\section*{Couplings of a grating from the quality factor of its dark band}

\subsection*{The data}

A model grating, standing for a silicon nitride slab on silica with air above, is infinite, periodic along $x$, uniform along its grooves and symmetric under $x\to-x$. Its period $\Lambda$ equals the guided wavelength of one slab mode at a vacuum wavelength near $850$ nm, so the grating is of second order. The electric field points along the grooves.

Fields vary as $e^{-i\Omega t}$. A resonance has angular frequency $\omega=\mathrm{Re}\,\Omega=2\pi c/\lambda$, energy decay rate $\Gamma=-2\,\mathrm{Im}\,\Omega$ and quality factor $Q=\omega/\Gamma$. Light arriving from the air at an angle $\theta$ to the normal, in the plane perpendicular to the grooves, selects the Bloch wavenumber $k=(\omega/c)\sin\theta$.

The following readings of a narrow resonance were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{cccc}
$i$ & $\theta_i$ (degrees) & $\lambda_i$ (nm) & $Q_i$ \\
\hline
1 & $0.05$ & $850.009$ & $71500$ \\
2 & $0.10$ & $850.034$ & $38400$ \\
3 & $0.15$ & $850.077$ & $21800$ \\
4 & $0.20$ & $850.137$ & $13600$
\end{tabular}
\end{center}

A second, broad resonance lies at $\lambda_b=834.9$ nm at normal incidence, with $Q_b=140$. Keep $Q_b$ aside as a check. The task is to infer the modal speed, the coupling between the counterpropagating guided waves, and the radiative and background loss rates of the model, each with its error.

\subsection*{The model}

Keep two guided waves, with wavenumbers $k\pm2\pi/\Lambda$ and amplitudes $a_\pm$, normalised so that $|a_+|^2+|a_-|^2$ is the energy. Choose their phases so that the mirror exchanges them at $k=0$. Uncoupled, they have frequencies $\omega_0\pm vk$, where $v>0$ is the modal group speed. Their conservative coupling $g$ is real, because energy conservation makes the two off-diagonal elements complex conjugates and the mirror makes them equal.

Assume that the zeroth diffraction order is the single open one in both air and silica. At $k=0$ the mirror symmetry makes the two waves feed each outgoing wave with equal amplitudes; assume, as a further premise of the model, that the same holds at $k\neq0$. The total radiated power is then $2\gamma|a_++a_-|^2$; this defines the radiative rate $\gamma>0$. Let background loss damp each amplitude at the rate $\gamma_0$, and take $v$, $g$, $\gamma$ and $\gamma_0$ to be independent of $k$ and frequency. The vector $a=(a_+,a_-)^{T}$ then obeys $i\,da/dt=Ha$, with
\begin{equation}
H=(\omega_0-i\gamma_0)\,\mathbf{1}+
\begin{pmatrix} vk-i\gamma & g-i\gamma\\ g-i\gamma & -vk-i\gamma \end{pmatrix}.
\label{eq:H}
\end{equation}

\paragraph{Stop and predict.} Which combination of the two waves cannot radiate at $k=0$?

\medskip
It is $(1,-1)$, the standing wave $\sin(2\pi x/\Lambda)$, which is odd under the mirror while a wave leaving along the normal is even. Its eigenvalue is $\omega_d-i\gamma_0$, with $\omega_d=\omega_0-g$. For $\gamma_0=0$ this dark mode is a symmetry-protected bound state in the continuum. The bright mode $(1,1)$ has the eigenvalue $\omega_b-i(2\gamma+\gamma_0)$, with $\omega_b=\omega_0+g$.

\paragraph{Stop and predict.} With what power of $k$ does the dark mode begin to radiate?

\medskip
Write $\Delta=g-i\gamma$. The characteristic equation of \eqref{eq:H} is $(\Omega-\omega_0+i\gamma_0+i\gamma)^2=\Delta^2+v^2k^2$. For $v|k|<|\Delta|$ the dark branch is given by the principal square root,
\begin{equation}
\begin{split}
\Omega&=\omega_d-i\gamma_0+\Delta\left(1-\sqrt{1+v^2k^2/\Delta^2}\right)\\
&=\omega_d-i\gamma_0-\frac{v^2k^2}{2\Delta}+\frac{v^4k^4}{8\Delta^3}-\cdots .
\end{split}
\label{eq:branch}
\end{equation}
For $v|k|\ll|\Delta|$ keep the $k^2$ term and use $1/\Delta=(g+i\gamma)/(g^2+\gamma^2)$. The real and imaginary parts give
\begin{equation}
\omega=\omega_d-Bk^2,\qquad \Gamma=2\gamma_0+Ck^2,
\label{eq:lines}
\end{equation}
where
\begin{equation}
B=\frac{g\,v^2}{2(g^2+\gamma^2)},\qquad C=\frac{\gamma\,v^2}{g^2+\gamma^2}.
\label{eq:BC}
\end{equation}
To leading order in $k$, the radiative quality factor is therefore
\begin{equation}
Q_{\mathrm{rad}}=\frac{\omega_d}{Ck^2}=\frac{\omega_d\,(g^2+\gamma^2)}{\gamma\,v^2k^2}.
\label{eq:Q}
\end{equation}
The eigenvector explains the power. To first order, $(a_++a_-)/(a_+-a_-)=-vk/(2\Delta)$: the radiating amplitude is linear in $k$, and the radiated power is quadratic.

\subsection*{The inversion}

\paragraph{Stop and predict.} From reading 2 to reading 4 the angle doubles, yet $Q$ falls by a factor of $2.82$ instead of 4. Which quantity should you fit to separate the cause from the inverse-square law?

\medskip
Decay rates add, so fit $\Gamma_i=\omega_i/Q_i$ against $u_i=k_i^2$; by \eqref{eq:lines} the background loss is the intercept. With $\bar u$ the mean of the four $u_i$, unweighted least squares has the slope and intercept coefficients
\begin{equation}
p_i=\frac{u_i-\bar u}{\sum_j(u_j-\bar u)^2},\qquad q_i=\frac14-\bar u\,p_i ,
\end{equation}
and the two straight lines give
\begin{equation}
B=-\sum_i p_i\omega_i,\quad \omega_d=\sum_i q_i\omega_i,\quad
C=\sum_i p_i\Gamma_i,\quad 2\gamma_0=\sum_i q_i\Gamma_i .
\label{eq:fit}
\end{equation}
The results are $B=536\ \mu\mathrm{m}^2/\mathrm{ps}$, $C=211\ \mu\mathrm{m}^2/\mathrm{ps}$, $\gamma_0=11.2\ \mathrm{ns}^{-1}$ and a dark-mode wavelength of $850.000$ nm. Between readings 2 and 4 the radiative part $\Gamma_i-2\gamma_0$ grows by a factor of $3.98$. The coefficient in \eqref{eq:Q} is $Q_{\mathrm{rad}}k^2=10.5\ \mu\mathrm{m}^{-2}$.

Adding the two fitted decay rates gives $Q=\omega/(2\gamma_0+Ck^2)$, plotted against $k$ on logarithmic axes together with the four readings and $Q_{\mathrm{rad}}$. At small $k$ the curve levels off at the background limit $\omega_d/(2\gamma_0)=9.9 \times 10^{4}$, and it approaches the inverse-square law only well beyond $k=0.010\ \mu\mathrm{m}^{-1}$, where the radiative and background losses are equal. The readings straddle this crossover, which is why their $Q$ falls more slowly than $1/k^2$.

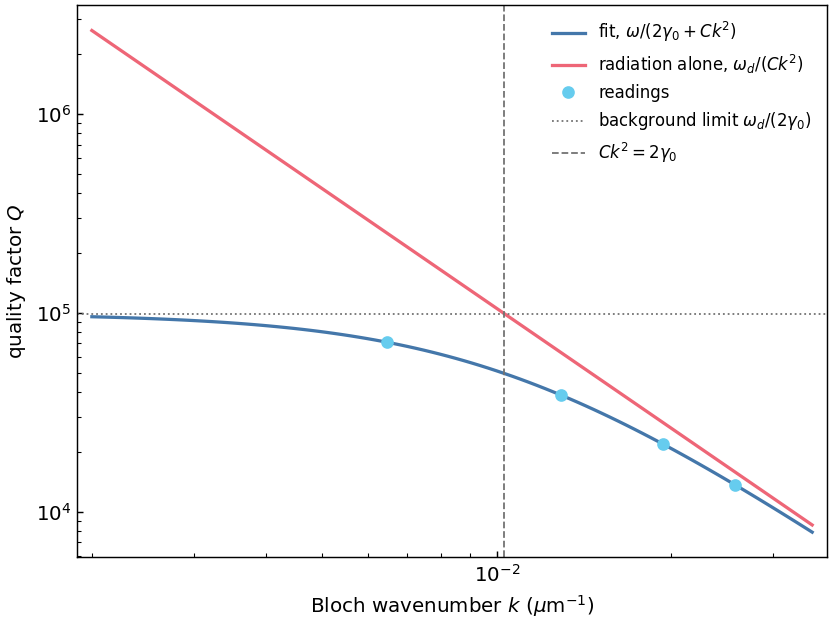

\paragraph{Stop and predict.} Do $B$ and $C$ determine $g$, $\gamma$ and $v$?

\medskip
They do not. Multiplying $g$, $\gamma$ and $v^2$ by a common factor leaves \eqref{eq:BC} unchanged. The two slopes fix the ratio $r=\gamma/g=C/(2B)$, and the positive $B$ shows that $g>0$, in agreement with the bright mode lying at the shorter wavelength. The splitting at $k=0$ supplies the missing scale:
\begin{equation}
g=\frac{\omega_b-\omega_d}{2},\qquad \gamma=g\,r,\qquad v=\sqrt{2Bg\,(1+r^2)} .
\label{eq:inverse}
\end{equation}
The data give $r=0.197$, $g=20.0\ \mathrm{ps}^{-1}$, $\gamma=3.95\ \mathrm{ps}^{-1}$ and $v=0.498\,c$.

\subsection*{How the errors carry through}

Treat the $u_i$ as free of error, and assign independent standard errors to the frequencies and decay rates. Each $\omega_i$ has $\sigma_i=\omega_i\sigma_\lambda/\lambda_i$ with $\sigma_\lambda=0.002$ nm. The frequency $\omega_b$ has the error $\sigma_b$ that corresponds in the same way to $0.1$ nm. Each $\Gamma_i$ has the relative error $\eta=3\,\%$.

\paragraph{Stop and predict.} Will $\gamma$ or $v$ suffer more from the errors in the decay rates?

\medskip
Take logarithmic differentials of \eqref{eq:inverse}, using $\delta r/r=\delta C/C-\delta B/B$ and writing $f=r^2/(1+r^2)$:
\begin{equation}
\begin{split}
\frac{\delta\gamma}{\gamma}&=\frac{\delta g}{g}-\frac{\delta B}{B}+\frac{\delta C}{C},\\
\frac{\delta v}{v}&=\frac12\frac{\delta g}{g}+\left(\frac12-f\right)\frac{\delta B}{B}+f\,\frac{\delta C}{C}.
\end{split}
\label{eq:diff}
\end{equation}
A relative error in $C$ passes in full to $\gamma$, but reaches $v$ multiplied by $f=0.037$.

The errors of $g$ and $B$ are correlated, since both contain the $\omega_i$. Return therefore to the independent data through \eqref{eq:fit}:
\begin{equation}
\delta g=\frac12\Big(\delta\omega_b-\sum_i q_i\,\delta\omega_i\Big),\quad
\delta B=-\sum_i p_i\,\delta\omega_i,\quad
\delta C=\sum_i p_i\,\delta\Gamma_i .
\end{equation}
Let a parameter $P$ have the coefficients $n_g$, $n_B$, $n_C$ in front of $\delta g/g$, $\delta B/B$, $\delta C/C$, as in \eqref{eq:diff}. Collecting the terms of each datum and adding variances gives, to first order in the errors,
\begin{equation}
\left(\frac{\sigma_P}{P}\right)^2=\left(\frac{n_g\sigma_b}{2g}\right)^2
+\sum_i\left(\frac{n_gq_i}{2g}+\frac{n_Bp_i}{B}\right)^2\sigma_i^2
+\left(\frac{n_C\,\eta}{C}\right)^2\sum_i p_i^2\Gamma_i^2 .
\end{equation}
The relative errors of $g$, $B$ and $C$ are $0.67\,\%$, $2.1\,\%$ and $3.8\,\%$; those of $\gamma$ and $v$ are $4.3\,\%$ and $1.0\,\%$. The background rate is linear in the $\Gamma_i$, so its error is $(\eta/2)\big(\sum_i q_i^2\Gamma_i^2\big)^{1/2}$. The parameters of the model are
\begin{equation}
\begin{aligned}
g&=(20.04\pm0.14)\ \mathrm{ps}^{-1}, &
\gamma&=(3.95\pm0.17)\ \mathrm{ps}^{-1},\\
v&=(149.3\pm1.5)\ \mu\mathrm{m}/\mathrm{ps}, &
\gamma_0&=(11.2\pm0.8)\ \mathrm{ns}^{-1}.
\end{aligned}
\end{equation}

\paragraph{Stop and predict.} A faulty angle scale multiplies every $k_i$ by $1+\epsilon$. Which parameters change?

\medskip
Both slopes are divided by $(1+\epsilon)^2$, and the intercepts stay the same. Hence $g$, $\gamma$ and $\gamma_0$ are unchanged, while $v$ is divided by $1+\epsilon$.

\subsection*{Two checks}

The inversion assumed $v|k|\ll|\Delta|$. At the largest angle the inferred parameters give $v|k|/|\Delta|=0.19$, so the $k^4$ term of \eqref{eq:branch} has a modulus of $v^2k^2/(4|\Delta|^2)=0.89\,\%$ of the $k^2$ term. To estimate the resulting bias, evaluate the unexpanded root in \eqref{eq:branch} at the four $k_i$ with the inferred parameters, and pass those values through \eqref{eq:fit} and \eqref{eq:inverse}. This shifts $\gamma$ by $-1.9\,\%$ and $v$ by $-0.47\,\%$, each less in magnitude than its standard error.

\paragraph{Stop and predict.} What quality factor should the bright mode have at normal incidence?

\medskip
Its energy decays at the rate $4\gamma+2\gamma_0$, so the prediction is $\omega_b/(4\gamma+2\gamma_0)=142$, against the reading $Q_b=140$. Conversely, that reading gives $\gamma=(\omega_b/Q_b-2\gamma_0)/4=4.02\ \mathrm{ps}^{-1}$, which lies within one standard error of the radiative rate inferred from the dark band and the splitting.